PEAK AND INTEGRATED REFLECTIVITY OF A FINITE PERFECT CRYSTAL IN BRAGG GEOMETRY

A plane X-ray wave of wavelength λ meets a flat, perfect, lossless crystal slab of thickness t. One reflection h is excited, and the reflected beam leaves through the entrance face. The goal is the reflectivity at the peak and its integral across the reflection.

Conventions. Time factor exp(−iωt), K = 2π/λ, z pointing into the slab. The susceptibility is χ = χ₀ + χₕ exp(ih·r) + χ₋ₕ exp(−ih·r), with χ₋ₕ = χₕ* because there is no loss. The direction cosines are γ₀ > 0 for the incident and γₕ < 0 for the diffracted beam, held at their Bragg values. The polarisation factor C is 1 for σ and |cos 2θ_B| for π polarisation. R is the diffracted power through the entrance face divided by the incident power.

PROBLEM 1. From the wave equation to two coupled amplitudes

Write the field as E₀(z) exp(ik₀·r) + Eₕ(z) exp(ikₕ·r), with |k₀| = K and kₕ = k₀ + h. Drop second derivatives of the amplitudes and reflection by the mean index at the faces. Find the coupled equations in their simplest form.

Pause and predict: the two beams cross the slab in opposite directions. Which sign will differ between their equations?

Solution. Insert the field into ∇²E + K²(1 + χ)E = 0 and collect each exponential, with C multiplying the coupling:

E₀′ = (iK/2γ₀) (χ₀E₀ + Cχ₋ₕEₕ)
Eₕ′ = −(iK/2|γₕ|) ((χ₀ − α)Eₕ + CχₕE₀), where α = (|kₕ|² − K²)/K².

The minus sign comes from γₕ < 0. Shift the origin so that χₕ = χ₋ₕ = |χₕ|. Power through the surface is proportional to |γ||E|², so use u = √γ₀ E₀ and v = √|γₕ| Eₕ. Then

u′ = i(au + κv), v′ = −i(κu + bv),
a = Kχ₀/(2γ₀), b = K(χ₀ − α)/(2|γₕ|), κ = πC|χₕ|/(λ√(γ₀|γₕ|)).

Take out the common phase: u = U exp[i(a − b)z/2], v = V exp[i(a − b)z/2]. With the normalised deviation y = (a + b)/(2κ),

U′ = iκ(yU + V), V′ = −iκ(U + yV).

Two numbers remain: y, which says how far the crystal is from the centre of the reflection, and A = κt, which measures thickness:

A = πC|χₕ|t / (λ√(γ₀|γₕ|)).

PROBLEM 2. The reflectivity curve

No diffracted wave enters through the back face. Find R(y).

Pause and predict: apply the coupling matrix twice. Will the solutions be exponentials or oscillations when |y| < 1?

Solution. Let M be the matrix with rows (iy, i) and (−i, −iy), so that (U, V)′ = κM(U, V). Multiplication gives M² = (1 − y²) times the unit matrix. Hence the solutions are real exponentials for |y| < 1 and oscillations for |y| > 1. Summing the exponential series of AM gives

exp(AM) = c·1 + S·M,

where, with s = √(1 − y²) and q = √(y² − 1),

|y| < 1: c = cosh(As), S = sinh(As)/s
|y| > 1: c = cos(Aq), S = sin(Aq)/q
|y| = 1: c = 1, S = A.

The back-face condition V(t) = 0 reads −iS U(0) + (c − iyS)V(0) = 0. The amplitude ratio is therefore

r = V(0)/U(0) = iS/(c − iyS).

For real y, c² + y²S² = 1 + S², so

R = |r|² = S²/(1 + S²).

PROBLEM 3. The peak

Find the largest value of R.

Pause and predict: R rises with S². Where is S² largest?

Solution. For |y| < 1, the series sinh(As)/s = A + A³s²/6 + … has positive terms and grows with s. Its largest value is sinh A, at s = 1, which means y = 0. For |y| ≥ 1, |S| ≤ A < sinh A. So the peak sits at y = 0:

R_peak = sinh²A/(1 + sinh²A) = tanh²A.

PROBLEM 4. The integral over y

Evaluate ∫R dy from −∞ to ∞.

Pause and predict: can you find R hidden in the real part of r, which is analytic wherever its denominator has no zero?

Solution. Multiply numerator and denominator of r by c + iyS, for real y:

r = (iSc − yS²)/(1 + S²), so Re r = −yR.

Thus R = −Re(r)/y, and the task becomes an integral of r/y. Three facts let us close the contour in the upper half-plane.

First, r has no poles there. For complex y the coupled equations give

d(|U|² − |V|²)/dz = −2κ Im(y) (|U|² + |V|²).

A zero of c − iyS would allow a solution with U(0) = 0, V(0) = 1 and V(t) = 0. Then |U|² − |V|² would go from −1 to a value of at least 0, although for Im y > 0 it must fall. On the real axis |c − iyS|² = 1 + S² has no zero either.

Second, |r| ≤ 1 there. With U(0) = 1 the same law gives 1 − |r|² ≥ |U(t)|² ≥ 0.

Third, r vanishes far out along each ray with Im y > 0. Write r = i/(q cot(Aq) − iy) and choose the root with Im q > 0. Then cot(Aq) → −i and q/y → 1, so r behaves as −1/(q + y) → 0. Together with the bound |r| ≤ 1, dominated convergence removes the large arc.

What is left is the pole of r/y at y = 0. Passing above it on a small semicircle gives the principal value

P∫ (r/y) dy = iπ r(0).

Pause and predict: what is r(0)?

At y = 0, S = sinh A and c = cosh A, so r(0) = i tanh A. The principal value is −π tanh A, and changing its sign gives

∫R dy = π tanh A.

PROBLEM 5. The two limits

Show how this result joins the kinematic and the dynamical regime.

Pause and predict: how should the integral depend on thickness when each plane scatters the unweakened incident wave?

Solution. For A → 0 at fixed x = Ay, q approaches |y| and R approaches A² sin²x/x². This is the kinematic profile, with peak A². Since ∫ sin²x/x² dx = π over the whole axis, its integral over y is πA, proportional to t. The full result agrees, because tanh A → A.

For A → ∞, tanh A → 1. The peak tends to 1 and the integral to π, independent of thickness. This is the dynamical limit.

PROBLEM 6. The 004 reflection of a lift-off film

Consider a model of a free-standing (001) GaAs epitaxial lift-off film. Its assumed parameters are a cubic lattice constant a_L = 0.565 nm, |χₕ| = 2 × 10⁻⁵ for 004 and χ₀ = -3 × 10⁻⁵. The film is taken as lossless, flat and unstrained. The wavelength is 0.154 nm and the polarisation is σ, so C = 1. Find the peak and the angle-integrated reflectivity for thicknesses of 200, 1000 and 5000 nm.

Pause and predict: the 004 planes lie parallel to the surface. What happens to γ₀ and γₕ?

Solution. The reflection is symmetric, so γ₀ = |γₕ| = sin θ_B. The plane spacing is a_L/4, and Bragg's law gives sin θ_B = 2λ/a_L, hence θ_B = 33.0°. Therefore

A = t/Λ, Λ = λ sin θ_B/(πC|χₕ|) = 1340 nm.

Next, convert y to the glancing angle θ. In symmetric geometry

y = (χ₀ − α/2)/(C|χₕ|), α = 4 sin θ_B (sin θ_B − sin θ).

To first order in θ − θ_B,

y = [χ₀ + (θ − θ_B) sin 2θ_B]/(C|χₕ|).

The peak, y = 0, lies at θ − θ_B = −χ₀/sin 2θ_B = 32.8 µrad. Using this linear relation throughout the integral,

∫R dθ = (C|χₕ|/sin 2θ_B) π tanh A.

Results for the model film (integrals in µrad):

t (nm) | A | peak tanh²A | kinematic peak A² | ∫R dθ | kinematic ∫R dθ
200 | 0.150 | 0.0221 | 0.0224 | 10.2 | 10.3
1000 | 0.748 | 0.402 | 0.560 | 43.6 | 51.4
5000 | 3.74 | 0.998 | 14.0 | 68.7 | 257

For the thickest film the kinematic peak exceeds 1, which violates energy conservation. Its dynamical integral is within 1 percent of the thick-crystal value.

Pause and predict: if thickness is read from the integrated reflectivity with the kinematic formula, will the answer be too small or too large?

The kinematic formula assigns A_kin = tanh A, which is smaller than A, so the thickness comes out too small. The ratio of the kinematic to the dynamical integral at the same thickness is A/tanh A. It rises with A, because its derivative is (sinh A cosh A − A)/sinh²A > 0. The kinematic integral is too large by a fraction 0.1 when A/tanh A = 1 + 0.1. The root is A = 0.553, which for this model film means t = 739 nm.

The angle-integrated reflectivity ∫R dθ of the model film is plotted against its thickness t for the 004 reflection, with λ = 0.154 nm, a_L = 0.565 nm, |χₕ| = 2 × 10⁻⁵ and σ polarisation held fixed. The full result starts along the kinematic line, then bends away below it and approaches the thick-crystal limit of 68.7 µrad. The vertical line marks the thickness at which the kinematic integral is too large by a fraction 0.1.

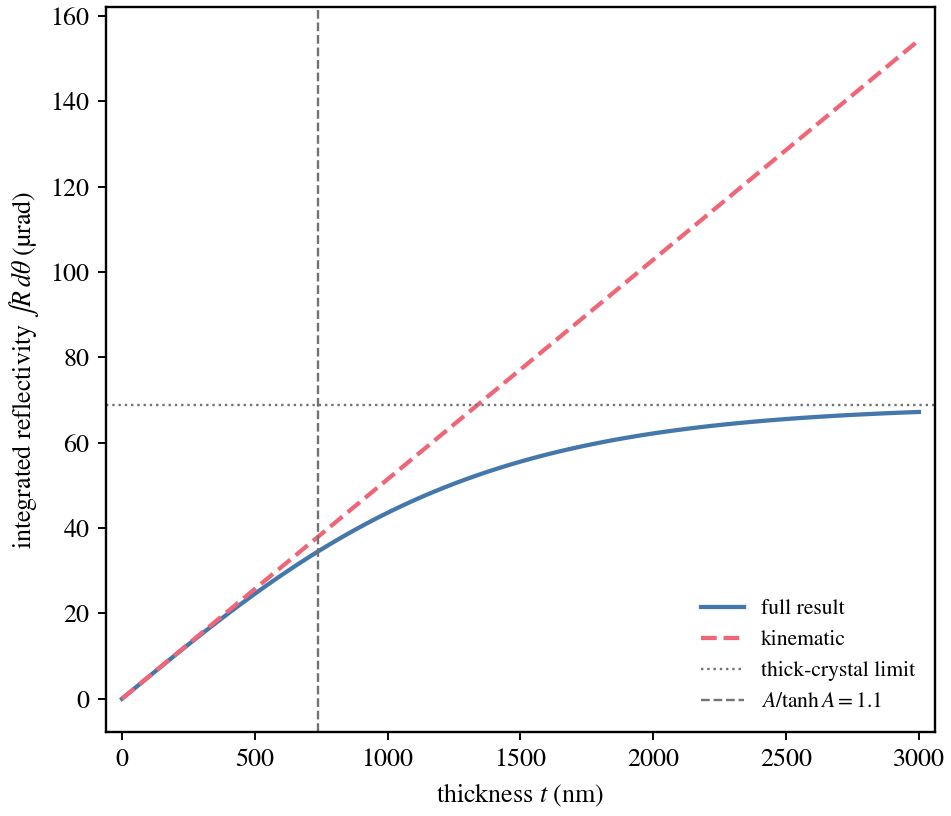

To undo the error, invert the full result. With G = ∫R dθ measured on the same lossless model,

t = Λ artanh[G sin 2θ_B/(πC|χₕ|)].